# Depth-independent bound on the ohmic drop in bottom-up filling

**Problem.** A via or trench is filled from the bottom up. A suppressor keeps the side walls passive, and metal grows on the bottom, where the suppressor layer has broken down. The bath contains the metal-bearing ion at concentration $C$, with diffusion coefficient $D$, in an excess of supporting electrolyte. Its conductivity is $\sigma_0$, and $n$ electrons are transferred per atom deposited. Show that in the steady state, to leading order in the ratio of metal ion to supporting electrolyte, the ohmic drop between mouth and bottom obeys

$$U_\Omega\le U_{\max}=\frac{nFDC}{\sigma_0},$$

whatever the depth and width. Relate this drop to the difference of electrostatic potential, and evaluate both for a gold trench in a sulfite bath.

## Premises and conventions

The solution contains ions $k=1,2,\dots$ with charge numbers $z_k$, concentrations $c_k$ and constant diffusion coefficients $D_k$. Ion 1 carries the metal, and we write $c=c_1$, $D=D_1$ and $z=z_1$. The charge number $z$ need not equal $n$; Step 2 gives the relation between them. $F$ is the Faraday constant, $R$ the gas constant, $T$ the uniform temperature, and $f=F/(RT)$.

**P1. Geometry.** The feature has depth $L$ and constant cross-section $A$. The coordinate $x$ runs from the mouth, $x=0$, to the flat bottom, $x=L$, on which deposition is uniform. A prime denotes $d/dx$. Fluxes and currents are positive towards the bottom, so a deposition current is positive.

**P2. Reactions.** No ion and no current crosses the side walls. A single reaction, the deposition of the metal, carries all the current at the bottom. It consumes $\nu_k$ ions of kind $k$ per atom deposited, with $\nu_1=1$, $\nu_k<0$ for a product and $\nu_k=0$ for a spectator. There are no reactions in the solution, and the suppressor carries no current.

**P3. Steady state.** The liquid in the feature is at rest. At each stage of filling the bottom is treated as stationary and the concentrations as independent of time.

**P4. Transport.** The molar fluxes follow the Nernst–Planck law of an ideal dilute solution, with $\phi$ the electrostatic potential in the liquid:

$$N_k=-D_k\left(c_k'+z_k f c_k\,\phi'\right).\tag{1}$$

**P5. Electroneutrality.** The double layers are counted as part of the surfaces, and in the liquid $\sum_k z_kc_k=0$.

**P6. Mouth.** The plane of the mouth has the composition of the bath, in particular $c=C$, and is an equipotential, $\phi=0$. A subscript 0 marks values in this plane. All potential differences below are taken from this plane into the feature.

**P7. Excess supporting electrolyte.** Define

$$S=\sum_k z_k^2c_k,\qquad \sigma=Ff\sum_k z_k^2D_kc_k,\tag{2}$$

so that $S$ is twice the ionic strength and $\sigma$ is the conductivity. The parameter $\varepsilon=C/S_0$ is small. "Leading order" means the lowest order in $\varepsilon$ at fixed charge numbers, fixed $\nu_k$ and fixed ratios of the diffusion coefficients.

## Step 1. Definition of the ohmic drop

The current density is $i=F\sum_k z_kN_k$. Multiply (1) by $Fz_k$, sum over $k$ and use the definition of $\sigma$:

$$i=-\sigma\phi'-F\sum_k z_kD_kc_k'.\tag{3}$$

Divide by $\sigma$ and integrate from mouth to bottom. The difference of electrostatic potential, $U=\phi(0)-\phi(L)$, splits into two terms:

$$U=U_\Omega+U_d,\qquad U_\Omega=\int_0^L\frac{i}{\sigma}\,dx,\qquad U_d=F\int_0^L\frac{\sum_k z_kD_kc_k'}{\sigma}\,dx.\tag{4}$$

The first term, current times resistance, is the **ohmic drop**. The second is the diffusion potential. The bound to be proved concerns $U_\Omega$, and Step 7 gives $U$ and $U_d$.

## Step 2. The current is tied to the metal flux

By P2 nothing is created in the liquid or lost to the walls, and by P3 nothing accumulates. Conservation of each ion then gives $N_k'=0$, so each flux keeps the value it has at the bottom. Let $N>0$ be the number of moles of metal deposited per unit area and time. The stoichiometry of the reaction gives

$$N_k=\nu_kN\qquad\text{for } 0\le x\le L.$$

The reaction produces a neutral atom, so the net charge of the ions consumed balances that of the $n$ electrons: $\sum_k z_k\nu_k=n$. Therefore

$$i=F\sum_k z_k\nu_kN=nFN\tag{5}$$

at every depth. Equation (5) holds whichever ions carry the current through the liquid, because it follows from the conservation of matter and charge.

## Step 3. The field and the concentration gradients

Multiply (1) by $z_k/D_k$ and sum over $k$:

$$N\sum_k\frac{z_k\nu_k}{D_k}=-\sum_k z_kc_k'-fS\phi'.$$

The first sum on the right is the derivative of $\sum_k z_kc_k$ and vanishes by P5. Hence

$$f\phi'=-\frac{gN}{DS},\qquad g=D\sum_k\frac{z_k\nu_k}{D_k}.\tag{6}$$

The pure number $g$ is fixed by the reaction and by the ratios of the diffusion coefficients. Inserting (6) into (1) and solving for the gradient gives

$$c_k'=\frac{N}{D}\left(-\nu_k\frac{D}{D_k}+\frac{z_kg\,c_k}{S}\right).\tag{7}$$

For the metal-bearing ion, $\nu_1=1$ and $D_1=D$, so

$$c'=-\frac{N}{D}\,(1-m),\qquad m=\frac{zg\,c}{S}.\tag{8}$$

By (6) the migration term in the flux of this ion is $-Dzfc\,\phi'=mN$. Thus $m$ is the fraction of the metal flux carried by migration. It is positive when the field drives the ion towards the bottom.

## Step 4. What the excess of supporting electrolyte implies

At the mouth $m=zg\varepsilon$, so $|m|<1/2$ there when $\varepsilon$ is small. As long as $|m|\le1/2$, equation (8) shows that $c$ falls monotonically with depth, and $c$ can replace $x$ as the independent variable. Dividing (7) by (8) gives

$$\frac{dc_k}{dc}=\frac{\nu_kD/D_k-z_kg\,c_k/S}{1-m}.\tag{9}$$

Neither $N$ nor $L$ nor $A$ appears in (9) or in its starting values at $c=C$. The whole local composition, and with it $S$, $\sigma$ and $m$, is therefore a function of the local value of $c$ that is the same for every feature and every current in a given bath.

The charge numbers are integers, so $|z_k|c_k\le z_k^2c_k\le S$. With $|m|\le1/2$, equation (9) then gives

$$\left|\frac{dc_k}{dc}\right|\le2\left(|\nu_k|\frac{D}{D_k}+|g|\right).$$

A concentration cannot be negative, so $c$ changes by at most $C$ along the feature. Each $c_k$ consequently changes by at most a fixed multiple of $C$. By (2), the relative changes of $S$ and $\sigma$ are of order $\varepsilon$. Then $|m|\le|zg|\,C/S$ is also of order $\varepsilon$, and for small enough $\varepsilon$ the condition $|m|\le1/2$ holds all the way to the bottom. In summary,

$$S=S_0\,[1+O(\varepsilon)],\qquad \sigma=\sigma_0\,[1+O(\varepsilon)],\qquad m=O(\varepsilon).\tag{10}$$

To leading order the conductivity is uniform and the metal-bearing ion moves by diffusion.

## Step 5. The limiting current and the bound

With $m=0$, equation (8) integrates to a linear profile, $c=C-Nx/D$. Write $c_b=c(L)$ for the concentration at the bottom. Then (5) gives

$$i=\frac{nFD\,(C-c_b)}{L}.$$

Since $c_b\ge0$, the current density cannot exceed the limiting value

$$i_L=\frac{nFDC}{L}.\tag{11}$$

Define the fraction of the limiting current, $\theta=i/i_L=1-c_b/C$, which lies between 0 and 1. With uniform conductivity, the ohmic drop in (4) is $U_\Omega=iL/\sigma_0$. Substituting $i=\theta\,i_L$ cancels the depth:

$$\boxed{\,U_\Omega=\frac{nFD\,(C-c_b)}{\sigma_0}=\theta\,U_{\max}\le U_{\max}=\frac{nFDC}{\sigma_0}\,}\tag{12}$$

Equality holds at the limiting current. No rate law for the deposition has been used. The kinetics and the applied potential decide the value of $\theta$, but they cannot take it above 1.

The cancellation can also be read from the total current and the resistance of the liquid column:

$$I_L=\frac{nFDC\,A}{L},\qquad R_v=\frac{L}{\sigma_0A},\qquad I_LR_v=U_{\max}.\tag{13}$$

A deeper or narrower feature has a larger resistance, and its limiting current is smaller by the same factor. For the same reason the bound keeps its value as the bottom rises during filling.

The independence of depth survives beyond leading order. By (8), $N\,dx=-D\,dc/(1-m)$. Using this and (5) in the definition (4), without any expansion,

$$U_\Omega=nFD\int_{c_b}^{C}\frac{dc}{\sigma(c)\,[1-m(c)]}.\tag{14}$$

The integrand is positive and, by Step 4, contains neither the current nor the dimensions. The largest drop is reached at $c_b=0$ and is a property of the bath. By (10) it equals $U_{\max}[1+O(\varepsilon)]$.

## Step 6. Features of any shape

Now drop P1. Let the liquid fill a bounded, connected region with a piecewise smooth boundary, so that the walls may taper and the bottom may be curved and grow unevenly. For a long trench the region is the two-dimensional cross-section. Keep P2, P3, P5 and P6, and take the two leading-order results of Step 4 as the transport laws: the metal flux is $\mathbf N=-D\nabla c$, and the conductivity is $\sigma_0$.

With uniform conductivity, the vector form of (3) is the gradient of a single function:

$$\mathbf i=-\sigma_0\nabla\psi,\qquad \psi=\phi+\frac{F}{\sigma_0}\sum_k z_kD_k\,(c_k-c_{k0}).$$

By P6, $\psi=0$ on the mouth. The ohmic drop from the mouth to any point, the line integral of $\mathbf i/\sigma_0$, is therefore $-\psi$ along every path. Conservation of charge and of metal gives $\nabla^2\psi=0$ and $\nabla^2c=0$. Hence the combination

$$w=\sigma_0\psi-nFD\,(c-C)$$

is harmonic, and it vanishes on the mouth. On the solid boundary, with $\mathbf e$ the unit normal pointing out of the liquid,

$$\mathbf e\cdot\nabla w=-\mathbf e\cdot\mathbf i+nF\,\mathbf e\cdot\mathbf N=0.$$

On the passive walls both terms vanish, and on the bottom they cancel by the stoichiometry of the reaction. Green's first identity now gives

$$\int|\nabla w|^2\,dV=\oint w\;\mathbf e\cdot\nabla w\;dA=0,$$

because one of the two factors in the surface integral is zero on each part of the boundary. So $w$ is constant, and its value on the mouth makes it zero. At every point of the liquid,

$$-\psi=\frac{nFD\,(C-c)}{\sigma_0}\le U_{\max}.\tag{15}$$

The local ohmic drop is proportional to the local depletion of the metal ion, and the bound is independent of shape as well as of size.

## Step 7. The electrostatic potential difference

Return to the straight feature. Define the mean diffusion coefficient of the bath by $\bar D=\sum_k z_k^2D_kc_{k0}/S_0$, so that $\sigma_0=Ff\bar DS_0$. The bound then takes the form

$$U_{\max}=\frac{RT}{F}\,\frac{nD}{\bar D}\,\varepsilon.\tag{16}$$

It is of first order in $\varepsilon$ on the scale of the thermal voltage $RT/F$.

Integrate (6) with $S=S_0$, and use $NL/D=C-c_b=\theta C$:

$$U=\frac{gNL}{fDS_0}=\frac{RT}{F}\,g\,\varepsilon\,\theta,\qquad |U|\le\frac{RT}{F}\,|g|\,\varepsilon.\tag{17}$$

Subtracting (12) gives the diffusion potential, and dividing by (12) gives the ratio of the two drops:

$$U_d=\frac{F\,(g\bar D-nD)\,\theta C}{\sigma_0},\qquad \frac{U}{U_\Omega}=\frac{g\bar D}{nD}.\tag{18}$$

This ratio does not tend to 1 as $\varepsilon\to0$ unless $g\bar D=nD$ in that limit. The diffusion potential is of the same order in $\varepsilon$ as the ohmic drop, and for $g<0$ the potential difference $U$ has the opposite sign to $U_\Omega$. The electrostatic difference thus has its own bound, (17), which is also independent of depth and width.

## Step 8. Consequence for bottom-up growth

Add two premises. The metal is an equipotential at $\phi_m$, and the local deposition rate follows a first-order Tafel law,

$$r=k\,c\,\exp[-\alpha f(\phi_m-\phi)],$$

where $\alpha>0$ is the cathodic transfer coefficient and the rate constant $k$ contains the effect of the adsorbed suppressor. Compare the bottom, with rate constant $k_b$, and a test element of metal at the mouth, with rate constant $k_0$. Using $c_b/C=1-\theta$ and (17),

$$\frac{r_b}{r_0}=\frac{k_b}{k_0}\,(1-\theta)\,e^{-\alpha fU}=\frac{k_b}{k_0}\,(1-\theta)\,e^{-\alpha g\varepsilon\theta}.\tag{19}$$

Since $1-\theta\le e^{-\theta}$,

$$\frac{r_b}{r_0}\le\frac{k_b}{k_0}\,e^{-\theta(1-\alpha|g|\varepsilon)}\le\frac{k_b}{k_0}\qquad\text{for }\alpha|g|\varepsilon\le1.$$

Whichever sign the potential difference has, it cannot make up for the depletion of the metal ion. Under these premises, faster growth at the bottom than at the mouth requires $k_b>k_0$, that is, weaker suppression at the bottom.

## Numerical illustration: a gold trench in a sulfite bath

**Model bath.** Take three ions: the complex $\mathrm{Au(SO_3)_2^{3-}}$ ($k=1$), sulfite $\mathrm{SO_3^{2-}}$ ($k=2$) and $\mathrm{Na^+}$ ($k=3$). The reaction at the bottom is taken to be

$$\mathrm{Au(SO_3)_2^{3-}}+e^-\rightarrow\mathrm{Au}+2\,\mathrm{SO_3^{2-}}.$$

The charge numbers are $(-3,-2,1)$ and the $\nu_k$ are $(1,-2,0)$. Thus $n=-3+4=1$, while $z=-3$, and $g=-3+4D/D_2$.

The bath is at 298 K and contains $C$ = 20 mol/m³ of the sodium salt of the complex and $c_s$ = 500 mol/m³ of sodium sulfite. The diffusion coefficients are assumed parameters: $D$ = 5 × 10⁻⁶ cm²/s, $D_2$ = 10⁻⁵ cm²/s and $D_3$ = 1.3 × 10⁻⁵ cm²/s. The transfer coefficient is assumed to be $\alpha$ = 0.5. All results below belong to this model. The assumed values have $D_2=2D$, so $g=-1$.

**The bound.** Electroneutrality gives a sodium concentration $c_{30}=3C+2c_s$ = 1060 mol/m³. From (2), $S_0=9C+4c_s+c_{30}$ = 3240 mol/m³ and $\sigma_0$ = 13.0 S/m. It follows that $\varepsilon$ = 0.00617 and $\bar D$ = 1.07 × 10⁻⁵ cm²/s. Equation (12) gives

$U_{\max}=FDC/\sigma_0$ = **0.0740 mV**,

to be compared with $RT/F$ = 25.7 mV.

For a trench of width $W$ and length $b$, the cross-section is $A=Wb$. Equations (11) and (13) give the following values for three trenches.

| $L$ (µm) | $W$ (µm) | $i_L$ (mA/cm²) | $I_L/b$ (mA/m) | $R_vb$ (Ω m) | $I_LR_v$ (mV) |
|---|---|---|---|---|---|
| 4 | 2 | 24.1 | 0.482 | 0.153 | 0.0740 |
| 40 | 2 | 2.41 | 0.0482 | 1.53 | 0.0740 |
| 40 | 10 | 2.41 | 0.241 | 0.307 | 0.0740 |

The limiting current and the resistance change from row to row, and their product stays the same.

**An operating point.** Let the trench of depth 40 µm be filled at a current density of 1.5 mA/cm² on its bottom. Then $\theta$ = 0.622, and the gold concentration at the bottom is $c_b$ = 7.56 mol/m³. The ohmic drop is $U_\Omega$ = 0.0460 mV. By (18) the diffusion potential is $U_d$ = −0.145 mV, and by (17) the electrostatic difference is $U$ = −0.0986 mV. The negative sign means that the liquid at the bottom is at a higher potential than at the mouth, so the field draws the negative complex inwards. In (19) the potential multiplies the rate at the bottom by 1.0019, while depletion multiplies it by 0.378.

The ohmic drop $U_\Omega$ is compared in the plot with the diffusion potential $U_d$ and their sum $U$, to leading order, for the model bath at 298 K; drawn against $\theta$, the lines are the same for every depth and width. The ohmic drop rises to its bound of 0.0740 mV at the limiting current, $\theta=1$. The diffusion potential is negative and larger in magnitude, so $U$ has the opposite sign to $U_\Omega$ at every current and ends at −0.159 mV.

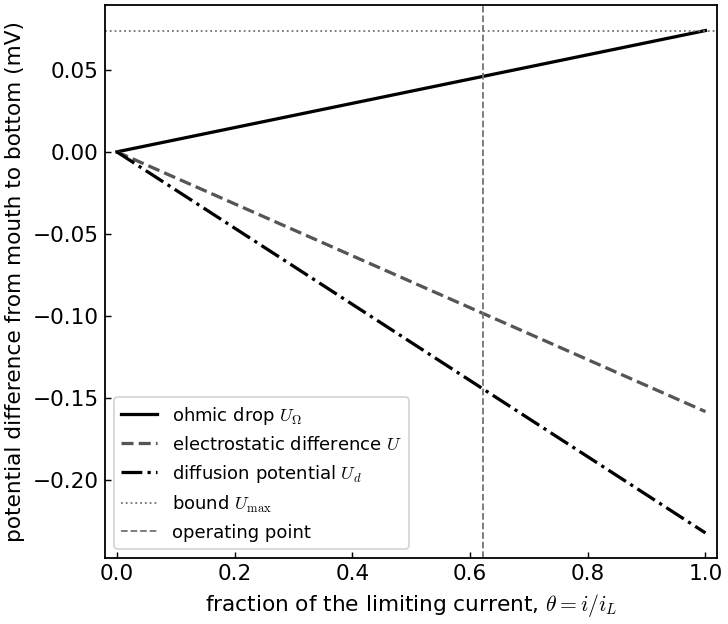

**The correction of higher order in $\varepsilon$.** Equation (14) can be evaluated for this bath without expansion. Summing (7) over the three ions and using P5 gives $\sum_k c_k'=-N(1/D-2/D_2)$, which is zero for $D_2=2D$. The total concentration is therefore uniform. Together with electroneutrality this gives

$$c_2=c_s+\tfrac43(C-c),\qquad c_3=c_{30}-\tfrac13(C-c).$$

With $y=c/C$, equations (2) and (8) become

$$\frac{S}{S_0}=1-4\varepsilon(1-y),\qquad \frac{\sigma}{\sigma_0}=1+\kappa(1-y),\qquad m=\frac{3\varepsilon y}{1-4\varepsilon(1-y)},$$

where $\kappa=\varepsilon\left(-9D+\tfrac{16}{3}D_2-\tfrac13D_3\right)/\bar D$ = 0.00231. At the limiting current, (14) reads

$$\frac{U_\Omega}{U_{\max}}=\int_0^1\frac{dy}{[1+\kappa(1-y)]\,[1-m(y)]},$$

and the integral has the value 1.0083. The leading-order bound is thus corrected upwards by 0.83 %, an amount of the order of $\varepsilon$, as (10) requires. The largest steady ohmic drop in the model bath is 0.0747 mV, for a straight trench of any depth and width.